# The Heisenberg electromagnon: selection rule and dielectric step

An electromagnon is a spin wave driven by the electric field $\mathbf E$. Here the drive comes from symmetric (Heisenberg) exchange,

$$H_E=-\mathbf E\cdot\sum_{\langle ij\rangle}\boldsymbol\pi_{ij}\,\mathbf s_i\cdot\mathbf s_j ,$$

where each bond is counted once.

**Conventions.** The $\mathbf s_i$ are classical unit vectors, so the factor $S^2$ is contained in $\boldsymbol\pi_{ij}$, which is then a dipole moment. The axes $a,b,c$ are orthogonal and right-handed. Units are SI, $\varepsilon$ is the relative permittivity, and fields vary as $e^{-i\omega t}$, so absorption means $\varepsilon''>0$.

**Model layer.** Magnetic sites A at $(0,0)$ and B at $(\tfrac12,\tfrac12)$, in units of the cell edges $a$ and $b$, form an $ab$ layer. Every site is an inversion centre. A glide operation takes $(x,y)$ to $(\tfrac12-x,\tfrac12+y)$; it reverses the $a$ component of a polar vector and keeps the other two. Rows of equal $y$ are numbered $n$, with A rows even, and are $b/2$ apart.

## Problem 1. Which bond dipoles survive?

Each site has two nearest neighbours in the next row up. Find the sum of $\boldsymbol\pi$ over these two bonds.

**Solution.** Let the up-right bond from A have $\boldsymbol\pi=(p,q,r)$.

- Inversion at B turns this bond into the up-right bond from B, with $(-p,-q,-r)$.
- The glide turns it into the up-left bond from B, with $(-p,q,r)$.
- Inversion at the upper end of that last bond gives the up-left bond from A, with $(p,-q,-r)$.

The two upward bonds therefore add up to $(2p,0,0)$ from an A site and $(-2p,0,0)$ from a B site:

$$\boldsymbol\pi_{\text{up}}(n)=2p\,(-1)^n\,\hat{\mathbf a}.$$

The lattice staggers the dipoles from row to row, and the $b$ and $c$ components cancel. By inversion, the two downward bonds of a site add up to the opposite vector.

## Problem 2. The one-magnon term

The spins form a spiral along $b$, turning by $\theta$ from one row to the next. Expand the dipole to first order in small deviations.

**Solution.** Let site $i$ in row $n$ have the in-plane angle $n\theta+\psi_i$ and the component $m_i$ along the normal of the spiral plane. For a neighbour $j$ in row $n+1$,

$$\mathbf s_i\cdot\mathbf s_j=\sqrt{(1-m_i^2)(1-m_j^2)}\,\cos(\theta+\psi_j-\psi_i)+m_im_j .$$

There is no term linear in $m$. The term linear in $\psi$ is $-\sin\theta\,(\psi_j-\psi_i)$. Each $\psi_i$ gets $2p(-1)^n\sin\theta$ from its upward bonds and the same amount from its downward bonds, where both the dipole and the sign of $\psi_i$ are reversed. Hence the total dipole is

$$\mu_a=4p\sin\theta\sum_i(-1)^{n}\psi_i .$$

At zeroth order the staggered sum of $\cos\theta$ vanishes. The field thus drives one pattern, $\psi_i=(-1)^n u$, with the dipole $4p\,u\sin\theta$ per site. In the frame that turns with the spiral, its wave vector is $\pi/(b/2)=2\pi/b$. This is the zone boundary of the chain of rows. It is also a reciprocal-lattice vector of the two-site cell, which is why a uniform field can reach it. A collinear state, $\theta=0$ or $\pi$, has no one-magnon term.

## Problem 3. What happens when the spiral plane turns?

Rotate all spins together from the $bc$ plane to the $ab$ plane. Compare the result with a second coupling, whose dipole per row pair is $A\,\hat{\mathbf b}\times(\mathbf s_n\times\mathbf s_{n+1})$.

**Solution.** A common rotation leaves every $\mathbf s_i\cdot\mathbf s_j$ unchanged, while $\boldsymbol\pi_{ij}$ belongs to the lattice. The Heisenberg electromagnon therefore keeps $\mathbf E\parallel a$ in both planes.

For the second coupling, $\mathbf s_n\times\mathbf s_{n+1}=\hat{\mathbf n}\sin\theta$, with $\hat{\mathbf n}$ the plane normal. Tilt the spiral about $b$ by a small angle $\eta$:

- $bc$ spiral, $\hat{\mathbf n}=\hat{\mathbf a}$: the vector $\hat{\mathbf b}\times\hat{\mathbf n}$ becomes $-\hat{\mathbf c}\cos\eta-\hat{\mathbf a}\sin\eta$. The static dipole lies along $c$, the oscillating one along $a$.
- $ab$ spiral, $\hat{\mathbf n}=\hat{\mathbf c}$: it becomes $\hat{\mathbf a}\cos\eta-\hat{\mathbf c}\sin\eta$. The static dipole lies along $a$, the oscillating one along $c$.

In the $bc$ phase both mechanisms answer to $\mathbf E\parallel a$. In the $ab$ phase they separate: the tilt mode moves to $c$ and the Heisenberg mode stays at $a$.

## Problem 4. Stiffness and frequency

Let nearest neighbours couple ferromagnetically, with energy $-J_1\mathbf s_i\cdot\mathbf s_j$, and sites one cell edge $b$ apart antiferromagnetically, with $+J_2\mathbf s_i\cdot\mathbf s_j$. An anisotropy energy $Dm^2$ per site, $D>0$, holds the spins in the spiral plane. Interlayer coupling and anisotropy within the plane are left out. Find $\theta$ and the frequency of the staggered mode.

**Solution.** The spiral has the energy $-2J_1\cos\theta+J_2\cos2\theta$ per site. For $J_1<2J_2$ its minimum is at

$$\cos\theta=\frac{J_1}{2J_2}.$$

Now insert $\psi_i=(-1)^nu$ and $m_i=(-1)^nm$. The energy per site is

$$-2J_1\left[(1-m^2)\cos\theta\cos2u-m^2\right]+J_2\left[(1-m^2)\cos2\theta+m^2\right]+Dm^2 .$$

To second order it rises by $\tfrac12K_uu^2+\tfrac12K_mm^2$, with

$$K_u=8J_1\cos\theta,\qquad K_m=4J_1(1+\cos\theta)+4J_2\sin^2\theta+2D .$$

Since $\hbar S m$ is the momentum conjugate to the angle, $\hbar S\dot u=K_mm$ and $\hbar S\dot m=-K_uu$. The mode is an oscillator with inertia $I=(\hbar S)^2/K_m$ and frequency

$$\omega_m=\frac{\sqrt{K_uK_m}}{\hbar S}.$$

The anisotropy enters the inertia but not the stiffness $K_u$.

## Problem 5. From absorption to a dielectric step

A line at $\omega_0$ with damping $\gamma$ contributes

$$\Delta\varepsilon(\omega)=\frac{\delta\varepsilon\,\omega_0^2}{\omega_0^2-\omega^2-i\gamma\omega}.$$

Express its static step $\delta\varepsilon$ and its oscillator weight $\delta\varepsilon\,\omega_0^2$ through $\varepsilon''$.

**Solution.** The contribution is causal and has no dc conductivity, so the Kramers–Kronig relation holds:

$$\Delta\varepsilon'(\omega)=\frac2\pi\,\mathrm P\!\int_0^\infty\frac{\omega'\varepsilon''(\omega')}{\omega'^2-\omega^2}\,d\omega' .$$

At $\omega=0$ the left side is $\delta\varepsilon$. For $\omega\to\infty$ it tends to $-\delta\varepsilon\,\omega_0^2/\omega^2$. Comparing both sides gives

$$\delta\varepsilon=\frac2\pi\int_0^\infty\frac{\varepsilon''}{\omega}\,d\omega,\qquad
\delta\varepsilon\,\omega_0^2=\frac2\pi\int_0^\infty\omega\,\varepsilon''\,d\omega .$$

The two integrals weigh the same absorption differently. For equal oscillator weight, the line of lower frequency gives the larger step.

## Problem 6. The weight comes from a phonon

Let a polar phonon have displacement $x$ along $a$, and per magnetic site the charge $Z$, mass $M$ and force constant $k$. It modulates the exchange by $-x\sum\lambda_{ij}\,\mathbf s_i\cdot\mathbf s_j$. The spins have no charge of their own. Find the weight and the step that the magnon acquires.

**Solution.** The $\lambda_{ij}$ transform like the $a$ component of $\boldsymbol\pi_{ij}$, so Problems 1 and 2 apply with $p$ replaced by $\lambda$. The coupling energy per site is $-g\,xu$ with $g=4\lambda\sin\theta$, and

$$M\ddot x=-kx+gu+ZE,\qquad I\ddot u=-K_uu+gx .$$

For slow fields, $x=(ZE+gu)/k$. This produces the energy $-4(\lambda Z/k)\sin\theta\,Eu$, which is the term of Problem 2 with $p=\lambda Z/k$.

With $N$ sites per volume, define $\omega_p^2=k/M$, $\kappa^2=g^2/(MI)$ and $f=NZ^2/(\varepsilon_0M)$. Solving the two equations gives

$$\Delta\varepsilon(\omega)=\frac{f\,(\omega_m^2-\omega^2)}{(\omega_p^2-\omega^2)(\omega_m^2-\omega^2)-\kappa^2}.$$

**Weight.** At high frequency $\Delta\varepsilon\to-f/\omega^2$, whatever the coupling. The total weight is fixed, so what the magnon gains the phonon loses. For $\omega_m<\omega_p$ the normal modes lie at

$$\omega_\pm^2=\tfrac12\left(\omega_p^2+\omega_m^2\pm q\right),\qquad q=\sqrt{(\omega_p^2-\omega_m^2)^2+4\kappa^2},$$

and the lower one carries the fraction

$$w=\frac12\left(1-\frac{\omega_p^2-\omega_m^2}{q}\right)\;\to\;\frac{\kappa^2}{(\omega_p^2-\omega_m^2)^2}\quad(\kappa\to0).$$

Since $\kappa^2\propto\sin^2\theta$, the transferred weight is proportional to $\sin^2\theta$ at weak coupling, with $\omega_p$, $\omega_m$, $M$, $I$ and $\lambda$ held fixed.

**Step.** By Problem 5 the electromagnon line alone contributes $\delta\varepsilon_-=f\,w/\omega_-^2$. The static permittivity also feels the loss of the phonon line. With $\delta\varepsilon_p=f/\omega_p^2$ for the uncoupled phonon, setting $\omega=0$ gives the net rise

$$\delta\varepsilon_{\text{net}}=\delta\varepsilon_p\,\frac{\rho}{1-\rho},\qquad
\rho=\frac{g^2}{kK_u}=\frac{2W\sin^2\theta}{J_1\cos\theta},\qquad W=\frac{\lambda^2}{k},$$

for $\rho<1$, the condition that the coupled staggered mode is stable against small displacements, $\omega_-^2>0$. The extra $\cos\theta$ comes from the stiffness $K_u$. The inertia has dropped out.

## Problem 7. DyMnO₃ across the $bc$ to $ab$ flop

Suppose that an applied magnetic field flops the spiral plane of DyMnO₃ from $bc$ to $ab$. Describe both phases by the model layer above, with the spiral along $b$ and the same $\theta$, exchange and lattice parameters on both sides. Predict the response for $\mathbf E\parallel a$ and $\mathbf E\parallel c$.

All parameters are assumed, so the numbers belong to the model: $S=$ 2, $J_1=$ 2 meV, $J_2=$ 2.5 meV, $W=$ 0.1 meV, phonon energy $\hbar\omega_p=$ 15 meV and phonon step $\delta\varepsilon_p=$ 3. The anisotropy is assumed to change from $D=$ 0.5 meV in the $bc$ phase to 1 meV in the $ab$ phase.

**Solution.** *Selection rule.* By Problems 1 to 3, the Heisenberg mode absorbs for $\mathbf E\parallel a$ in both phases. For $\mathbf E\parallel c$ its one-magnon term is zero in both.

*Spiral and coupling.* Problem 4 gives $\theta=$ 66.4° and $K_u=$ 6.40 meV. With $\sin^2\theta=$ 0.840, the coupling ratio is $\rho=$ 0.210.

*Line and step for* $\mathbf E\parallel a$:

| Quantity | $bc$ phase | $ab$ phase |
|---|---|---|
| Uncoupled magnon $\hbar\omega_m$ (meV) | 5.74 | 5.88 |
| Electromagnon $\hbar\omega_-$ (meV) | 5.02 | 5.13 |
| Fraction $w$ of the phonon weight | 0.0375 | 0.0397 |
| Step of the line, $\delta\varepsilon_-$ | 1.01 | 1.02 |
| Change of the phonon line's step | −0.209 | −0.221 |
| Net static rise, $\delta\varepsilon_{\text{net}}$ | 0.797 | 0.797 |

The larger anisotropy lowers the inertia, so the line moves up in energy and takes a little more weight from the phonon. The net static rise is the same in both phases, because $D$ does not enter $\rho$.

The step of the electromagnon line grows faster with the coupling energy $W$ than the net static rise, and the widening gap between them is the step lost by the phonon line. The three contributions are plotted against $W$ for $\mathbf E\parallel a$ in the $bc$ phase, with $D=$ 0.5 meV, $J_1=$ 2 meV, $J_2=$ 2.5 meV, $S=$ 2, $\hbar\omega_p=$ 15 meV and $\delta\varepsilon_p=$ 3 held fixed.

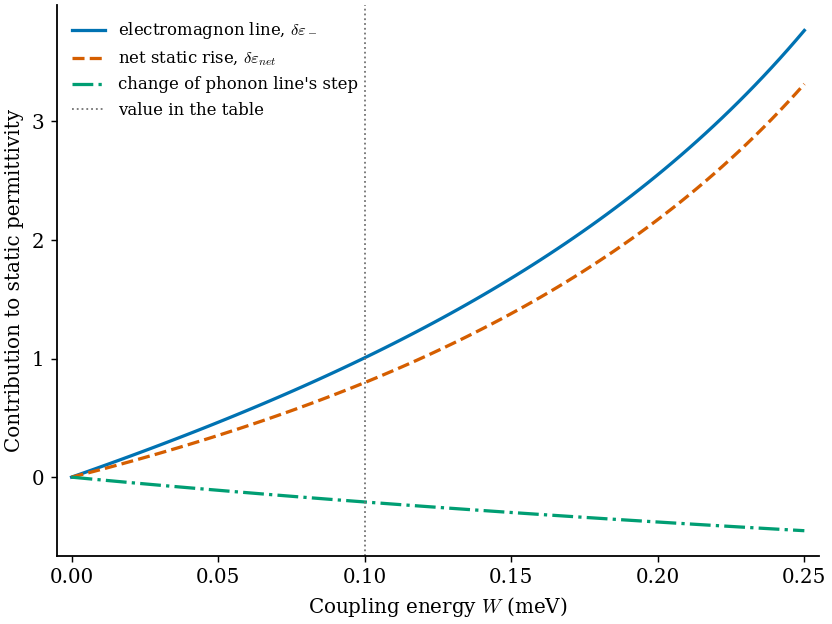

For a capacitor with its field along $a$, the model gives no jump of this contribution at the flop. A spectrum integrated over the electromagnon line alone gives $\delta\varepsilon_-$, which here exceeds the net rise. Adding the change of the phonon line's step restores the static value. The test of the mechanism is the axis: when the plane flops, the Heisenberg line stays at $\mathbf E\parallel a$, whereas the tilt mode of Problem 3 moves to $\mathbf E\parallel c$.